\section*{Gaussian parametrisation of the crystal density}

\paragraph{Premises and conventions.}
The particles are identical and classical, with mass $m$, at temperature $T$. We write $\beta=1/k_BT$ and $\Lambda=h/\sqrt{2\pi mk_BT}$ for the thermal wavelength. The crystal is an infinite Bravais lattice with sites $\mathbf R$, one particle per site, primitive cell volume $v$ and nearest-neighbour distance $d_{nn}$. Put $\rho_s=1/v$. The reciprocal vectors $\mathbf G$ are defined by $e^{i\mathbf G\cdot\mathbf R}=1$ for all $\mathbf R$.

The Helmholtz free energy is split into an ideal and an excess part, $F=F_{\rm id}+F_{\rm ex}$, with
\begin{equation}
\beta F_{\rm id}[\rho]=\int d^3r\,\rho(\mathbf r)\left[\ln\left(\rho(\mathbf r)\Lambda^3\right)-1\right].
\label{eq:Fid}
\end{equation}
A lower-case $f$ denotes a free energy per particle. The density is taken to be a sum of identical isotropic Gaussians with one parameter $\alpha>0$:
\begin{equation}
\rho(\mathbf r)=\sum_{\mathbf R}g(\mathbf r-\mathbf R),\qquad
g(\mathbf u)=\left(\frac{\alpha}{\pi}\right)^{3/2}e^{-\alpha u^2}.
\label{eq:ansatz}
\end{equation}

\subsection*{Problem 1. Weight and width of a peak}

Show that the mean density is $\rho_s$. Express the Lindemann ratio $L=\sqrt{\langle u^2\rangle}/d_{nn}$ through $\alpha$, where $\langle u^2\rangle$ is the three-dimensional mean square displacement from a site.

\paragraph{Solution.}
The Gaussian integral and its derivative with respect to $\alpha$ give
\begin{equation}
\int_{-\infty}^{\infty}e^{-\alpha x^2}dx=\sqrt{\frac{\pi}{\alpha}},\qquad
\int_{-\infty}^{\infty}x^2e^{-\alpha x^2}dx=\frac{1}{2\alpha}\sqrt{\frac{\pi}{\alpha}}.
\end{equation}
The peak $g$ factorises in Cartesian components. Hence $\int g\,d^3u=1$, and each component contributes $1/(2\alpha)$ to $\langle u^2\rangle$:
\begin{equation}
\langle u^2\rangle=\frac{3}{2\alpha},\qquad
L=\frac{1}{d_{nn}}\sqrt{\frac{3}{2\alpha}}.
\label{eq:L}
\end{equation}
Now let $\phi$ be a function with the periodicity of the lattice. Substitute $\mathbf u=\mathbf r-\mathbf R$ in each term of \eqref{eq:ansatz}. The shifted cells fill space, so
\begin{equation}
\int_{\rm cell}d^3r\,\rho(\mathbf r)\,\phi(\mathbf r)=\int d^3u\,g(\mathbf u)\,\phi(\mathbf u),
\label{eq:unfold}
\end{equation}
with the right side taken over all space. For $\phi=1$ this gives one particle per cell, and the mean density is $1/v=\rho_s$.

\subsection*{Problem 2. Fourier coefficients}

Find the coefficients in
\begin{equation}
\rho(\mathbf r)=\sum_{\mathbf G}\rho_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad
\rho_{\mathbf G}=\frac1v\int_{\rm cell}d^3r\,\rho(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r},
\end{equation}
and their limits for broad and for narrow peaks.

\paragraph{Solution.}
The function $e^{-i\mathbf G\cdot\mathbf r}$ is lattice periodic, so \eqref{eq:unfold} applies. The integral factorises, and the sine parts vanish by symmetry:
\begin{equation}
\rho_{\mathbf G}=\rho_s\,J(G_x)J(G_y)J(G_z),\qquad
J(q)=\sqrt{\frac{\alpha}{\pi}}\int_{-\infty}^{\infty}e^{-\alpha x^2}\cos(qx)\,dx.
\end{equation}
Differentiation with respect to $q$ and one integration by parts give $J'=-qJ/(2\alpha)$. With $J(0)=1$ the solution is $J=e^{-q^2/(4\alpha)}$. Therefore
\begin{equation}
\rho_{\mathbf G}=\rho_s\exp\left(-\frac{G^2}{4\alpha}\right)
=\rho_s\exp\left(-\frac{G^2\langle u^2\rangle}{6}\right).
\label{eq:rhoG}
\end{equation}
No assumption on the overlap of the peaks was made. As $\alpha\to0$, each coefficient with $\mathbf G\neq0$ vanishes and the uniform density $\rho_s$ remains. As $\alpha\to\infty$, each tends to $\rho_s$. The ratios $\mu_{\mathbf G}=\rho_{\mathbf G}/\rho_s$ with $\mathbf G\neq0$ are thus order parameters: zero in the uniform fluid, between 0 and 1 in the crystal.

\subsection*{Problem 3. Ideal free energy of separate peaks}

Evaluate \eqref{eq:Fid} per particle for non-overlapping peaks, that is, with the density inside the logarithm replaced by the peak over which one integrates. Call the result $f_0$.

\paragraph{Solution.}
One cell holds one particle, and $\ln(\rho\Lambda^3)-1$ is lattice periodic. By \eqref{eq:unfold},
\begin{equation}
\beta f_{\rm id}=\int d^3u\,g(\mathbf u)\left[\ln\left(\rho(\mathbf u)\Lambda^3\right)-1\right].
\label{eq:fcell}
\end{equation}
Replace $\rho$ by $g$ and use
\begin{equation}
\ln\left(g\Lambda^3\right)=\frac32\ln\frac{\alpha\Lambda^2}{\pi}-\alpha u^2.
\end{equation}
By \eqref{eq:L}, $\alpha\langle u^2\rangle=3/2$. Together with the $-1$ in \eqref{eq:fcell} this gives
\begin{equation}
\beta f_0=\frac32\ln\frac{\alpha\Lambda^2}{\pi}-\frac52.
\label{eq:f0}
\end{equation}
Halving the width multiplies $\alpha$ by 4 and raises $f_0$ by $3k_BT\ln2$. The ideal term favours broad peaks.

\subsection*{Problem 4. A bound on the overlap}

Write $\beta f_{\rm id}=\beta f_0+\delta$. Show that $\delta\ge0$, and bound $\delta$ from above by a lattice sum.

\paragraph{Solution.}
Factor the central peak out of the density: $\rho(\mathbf u)=g(\mathbf u)\,(1+\sum_{\mathbf R\neq0}x_{\mathbf R})$, with $x_{\mathbf R}=g(\mathbf u-\mathbf R)/g(\mathbf u)>0$. Then \eqref{eq:fcell} gives
\begin{equation}
\delta=\int d^3u\,g(\mathbf u)\ln\Big(1+\sum_{\mathbf R\neq0}x_{\mathbf R}\Big)\ge0.
\end{equation}
Two inequalities bound the logarithm. First, $1+\sum x_{\mathbf R}\le\prod(1+x_{\mathbf R})$. Second, $\ln(1+y^2)\le y$ for $y\ge0$, because $y-\ln(1+y^2)$ vanishes at $y=0$ and has the derivative $(1-y)^2/(1+y^2)\ge0$. The logarithm is therefore at most $\sum\sqrt{x_{\mathbf R}}$. Completing the square in each term,
\begin{equation}
g(\mathbf u)\sqrt{x_{\mathbf R}}=\sqrt{g(\mathbf u)\,g(\mathbf u-\mathbf R)}
=e^{-\alpha R^2/4}\,g(\mathbf u-\mathbf R/2).
\end{equation}
The shifted Gaussian integrates to 1. With $\alpha$ from \eqref{eq:L},
\begin{equation}
0\le\delta\le B,\qquad
B=\sum_{\mathbf R\neq0}e^{-\alpha R^2/4}
=\sum_{\mathbf R\neq0}\exp\left(-\frac{3R^2}{8L^2d_{nn}^2}\right).
\label{eq:bound}
\end{equation}
So $f_0$ is a lower bound on $f_{\rm id}$, with an error of at most $Bk_BT$. The condition $B\ll1$ gives ``non-overlapping'' a quantitative meaning.

\subsection*{Problem 5. Fixing the width}

Assume a model in which $f_{\rm ex}$ is a constant $f_c$ plus the mean energy of a particle in a harmonic well $\kappa u^2/2$ centred on its site. The assumed stiffness $\kappa$ and the constant $f_c$ do not depend on $\alpha$. Minimise the free energy at fixed lattice and temperature, for non-overlapping peaks.

\paragraph{Solution.}
The mean energy in the well is $\kappa\langle u^2\rangle/2=3\kappa/(4\alpha)$. Adding \eqref{eq:f0},
\begin{equation}
\beta f(\alpha)=\frac32\ln\frac{\alpha\Lambda^2}{\pi}-\frac52+\beta f_c+\frac{3\beta\kappa}{4\alpha},
\qquad
\frac{\partial(\beta f)}{\partial\alpha}=\frac{3}{2\alpha^2}\left(\alpha-\frac{\beta\kappa}{2}\right).
\end{equation}
The derivative changes sign once, from negative to positive. The minimum lies at
\begin{equation}
\alpha=\frac{\kappa}{2k_BT},\qquad
L=\frac{1}{d_{nn}}\sqrt{\frac{3k_BT}{\kappa}}.
\label{eq:alpha}
\end{equation}
There $g\propto e^{-\beta\kappa u^2/2}$ is the Boltzmann distribution in the well. The mass does not enter $\alpha$ or $L$. It enters $f_0$ through $\Lambda$: with $\omega=\sqrt{\kappa/m}$ and $\Lambda^2=2\pi\hbar^2\beta/m$,
\begin{equation}
\frac{\alpha\Lambda^2}{\pi}=(\beta\hbar\omega)^2,\qquad
\beta f_0=3\ln(\beta\hbar\omega)-\frac52.
\label{eq:f0omega}
\end{equation}

\subsection*{Problem 6. The bcc lattice}

For a bcc lattice with cube edge $a$, express through $L$: (a) the order parameters; (b) the ideal cost of localisation $\Delta f_{\rm id}$, measured from a uniform fluid of the same density and temperature; (c) the bound $B$.

\paragraph{Solution.}
The sites are the cube corners $a(n_1,n_2,n_3)$, with integer $n_j$, and the same points shifted by $(a/2)(1,1,1)$. Hence
\begin{equation}
\rho_s=\frac{2}{a^3},\qquad d_{nn}=\frac{\sqrt3}{2}\,a,\qquad \alpha=\frac{2}{L^2a^2}.
\label{eq:bcc}
\end{equation}

(a) The corners require $\mathbf G=(2\pi/a)(m_1,m_2,m_3)$ with integer $m_j$. The body centres require $m_1+m_2+m_3$ to be even. Put $s=m_1^2+m_2^2+m_3^2$, so that $G^2=4\pi^2s/a^2$. Then \eqref{eq:rhoG} becomes
\begin{equation}
\mu_{\mathbf G}=\exp\left(-\frac{\pi^2L^2s}{2}\right).
\label{eq:mu}
\end{equation}
The first four shells, (110), (200), (211) and (220), have $s=2,4,6,8$. The first order parameter fixes the others and the Lindemann ratio:
\begin{equation}
\mu_{\mathbf G}=\mu_{110}^{\,s/2},\qquad L=\frac1\pi\sqrt{-\ln\mu_{110}}.
\end{equation}

(b) For the uniform fluid, \eqref{eq:Fid} gives $\beta f_{\rm id}^{\rm u}=\ln(\rho_s\Lambda^3)-1$. In the difference $\Delta f_{\rm id}=f_{\rm id}-f_{\rm id}^{\rm u}$ the thermal wavelength cancels:
\begin{equation}
\beta\Delta f_{\rm id}=\ln\frac{g(0)}{\rho_s}-\frac32+\delta,\qquad
\frac{g(0)}{\rho_s}=\frac12\left(\frac{2}{\pi L^2}\right)^{3/2}.
\label{eq:cost}
\end{equation}

(c) The exponent in \eqref{eq:bound} is $-R^2/(2L^2a^2)$. The sum factorises on each of the two cubic sublattices. Removing the term $\mathbf R=0$,
\begin{equation}
B=\theta_0^3+\theta_{1/2}^3-1,\qquad
\theta_p=\sum_{n=-\infty}^{\infty}\exp\left(-\frac{(n+p)^2}{2L^2}\right).
\label{eq:Bbcc}
\end{equation}

\subsection*{Problem 7. A model of bcc sodium just below melting}

Take the model of Problem 5 on a bcc lattice, with the atomic mass of sodium, $m=22.99$~amu. Assume a cube edge $a=0.43$~nm, a stiffness $\kappa=5$~N/m and a temperature $T=370$~K, taken to lie just below the melting point of the model. The results rest on these assumed parameters and belong to the model.

Find (a) $\alpha$ and $L$, (b) the first four order parameters, and (c) the ideal free energy with its overlap bound. (d) By how much must the excess free energy of the crystal lie below that of the uniform fluid of equal density and temperature for the crystal to have the lower $f$?

\paragraph{Solution.}
(a) From \eqref{eq:bcc}, $\rho_s=25.2\ \mathrm{nm^{-3}}$ and $d_{nn}=0.372$~nm. The thermal energy is $k_BT=31.9$~meV. Equations \eqref{eq:alpha} and \eqref{eq:L} give
\begin{equation}
\alpha=489\ \mathrm{nm^{-2}},\qquad
\sqrt{\langle u^2\rangle}=0.0554\ \mathrm{nm},\qquad
L=0.149.
\end{equation}

(b) Equation \eqref{eq:mu} gives:
\begin{center}
\begin{tabular}{cccc}
shell & $s$ & $G$ ($\mathrm{nm^{-1}}$) & $\rho_{\mathbf G}/\rho_s$ \\
\hline
(110) & 2 & $20.7$ & $0.804$ \\
(200) & 4 & $29.2$ & $0.646$ \\
(211) & 6 & $35.8$ & $0.520$ \\
(220) & 8 & $41.3$ & $0.418$ \\
\end{tabular}
\end{center}

(c) The thermal wavelength is $\Lambda=0.0189$~nm, and $\beta\hbar\omega=0.236$. Equation \eqref{eq:f0}, or equally \eqref{eq:f0omega}, and the sum \eqref{eq:Bbcc} give
\begin{equation}
\beta f_0=-6.83,\qquad 0\le\delta\le B=3.4 \times 10^{-7}.
\end{equation}
Thus $B\ll1$: at this width the peaks are non-overlapping in the sense of Problem 4, and $\beta f_{\rm id}$ equals $\beta f_0$ to within $B$.

(d) The uniform fluid has $\beta f_{\rm id}^{\rm u}=-9.68$. The height of a peak is $g(0)=77.3\,\rho_s$, so \eqref{eq:cost} gives
\begin{equation}
\Delta f_{\rm id}=2.85\,k_BT=90.8\ \mathrm{meV}.
\end{equation}
Since $f=f_{\rm id}+f_{\rm ex}$, the model crystal with $L=0.149$ has a lower free energy than the uniform fluid of equal density and temperature when its excess free energy lies more than $90.8$~meV per particle below that of the fluid.

The cost of localisation \eqref{eq:cost} depends on $L$ alone in units of $k_BT$, and the figure shows it for the bcc lattice with $\delta=0$ and with $\delta=B$ from \eqref{eq:Bbcc}; the exact value lies between the two curves. At the model's $L=0.149$ they are indistinguishable, and the cost falls as the peaks broaden. The curves separate visibly only beyond $L\approx0.25$, where the bound no longer guarantees that the overlap is negligible.

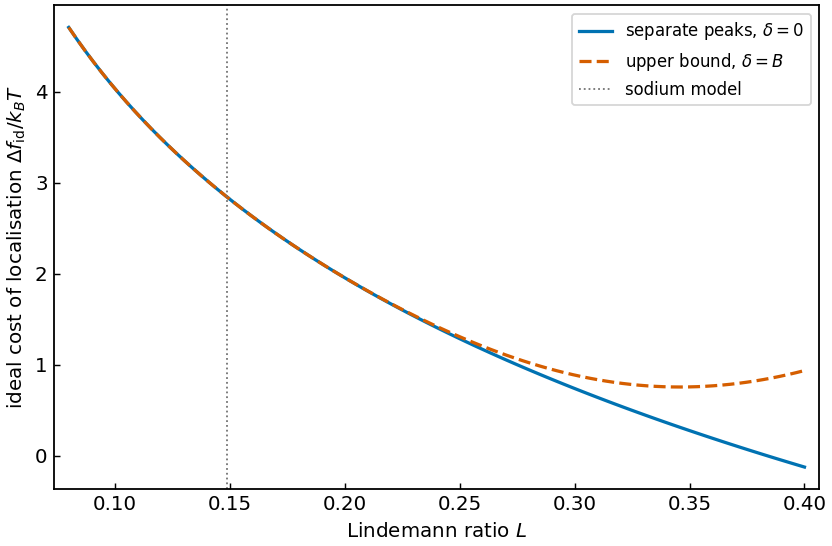

